Comments on the Langer–Bar-on–Miller closure for the structure factor

[1] On "the free energy". Let c(r,t) be a conserved mole fraction with mean c₀, and u = c − c₀. Take F = ∫[f(c) + κ|∇c|²]d³r and ∂c/∂t = M∇²(δF/δc) + conserved thermal noise, with constant M and κ. Define G(r) = <u(r)u(0)> and S(k) = ∫G(r)e^(−ik·r)d³r. Derivatives of f are taken at c₀.

The example is a model mixed gate oxide, treated as unbounded and isotropic, with f an even quartic in u. Its assumed parameters are κ = 2 × 10⁻¹⁰ J/m, f'' = -3 × 10⁸ J/m³ and f'''' = 3 × 10¹⁰ J/m³ after the quench, and cell edge a = 2 nm. It is quenched from T₀ = 1300 K to T = 1100 K. Before the quench S is stationary, S₀ = k_BT₀/(2κk² + A₀), with assumed A₀ = 3 × 10⁸ J/m³.

[2] WRONG ATTEMPT, on "insert the variance". For a Gaussian one-point law, A = f'' + f''''<u²>/2. Put

<u²> = (1/2π²)∫₀^∞ k²S₀ dk,

and let K = 40 nm⁻¹ stand for infinity. This gives <u²> = 0.0879 and A = 1.02 × 10⁹ J/m³. Since A > 0, no composition wave is amplified: the oxide does not decompose. (Wrong.)

[3] Symptom. Doubling K changes <u²> to 0.179. With q² = A₀/(2κ),

<u²>_K = (k_BT₀/4π²κ)[K − q arctan(K/q)],

which grows without bound as K → ∞.

[4] Faulty line. It is the upper limit ∞. Here f and κ belong to a field coarse-grained over cells, which has no modes beyond a cut-off Λ. One mode per cell requires Λ³/(6π²) = 1/a³, so Λ = (6π²)^(1/3)/a = 1.95 nm⁻¹.

[5] Mended derivation, on "closing linearly". For k < Λ, the equation of motion gives

dS/dt = −2Mk²[2κk²S + Q(k)] + 2Mk_BTk²,

where Q is the transform of <f'(c₀+u(r))u(0)>. Close the two-point law with

ρ₂(u₁,u₂) = ρ₁(u₁)ρ₁(u₂)[1 + G(r)u₁u₂/<u²>²].

Because <u> = 0, this gives Q = AS, with

A = <u f'(c₀+u)>/<u²> = Σₙ≥₂ f⁽ⁿ⁾<uⁿ>/((n−1)!<u²>).

Hence

dS/dt = −2Mk²(2κk² + A)S + 2Mk_BTk², <u²> = (1/2π²)∫₀^Λ k²S dk.

[6] On "Gaussian". Then <u⁴> = 3<u²>², which gives the A of [2]. If instead the histogram of cell compositions has two equal sharp peaks at c₀ ± w, then <u⁴> = <u²>² and A = f'' + f''''<u²>/6.

[7] On "k_c decreases". For A < 0, k_c² = −A/(2κ) marks where the bracket 2κk² + A vanishes; noise still makes dS/dt positive there. In the Gaussian case with f'''' > 0, k_c falls while <u²> grows. Just after this quench, integrating k² dS/dt up to Λ shows that <u²> does grow.

[8] Size of the error. With the cut-off, just after the quench, <u²> = 0.00216, A = −2.68 × 10⁸ J/m³ and k_c = 0.818 nm⁻¹. The attempt with K = 40 nm⁻¹ overstated the variance by a factor of 40.7 and A by 1.29 × 10⁹ J/m³. That reversed the sign of A and hid the instability of the model oxide.

The plot below shows the Gaussian A just after the quench against the upper limit K of the variance integral, with T₀ = 1300 K and the other parameters of [1] held fixed. A is negative at the cut-off Λ, but it rises with K and changes sign at K = 10.1 nm⁻¹, well below the limit used in the attempt.

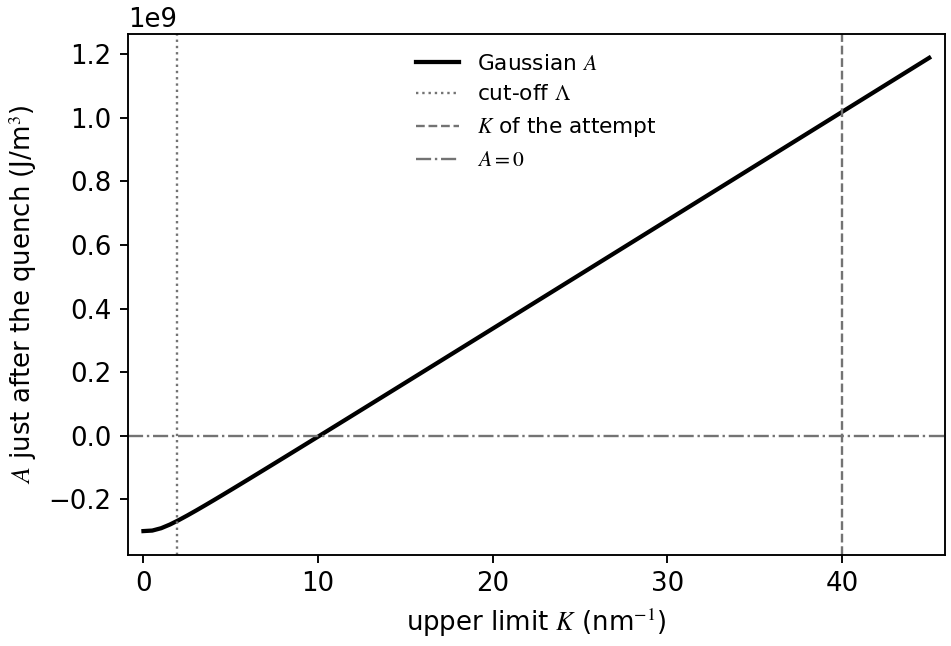

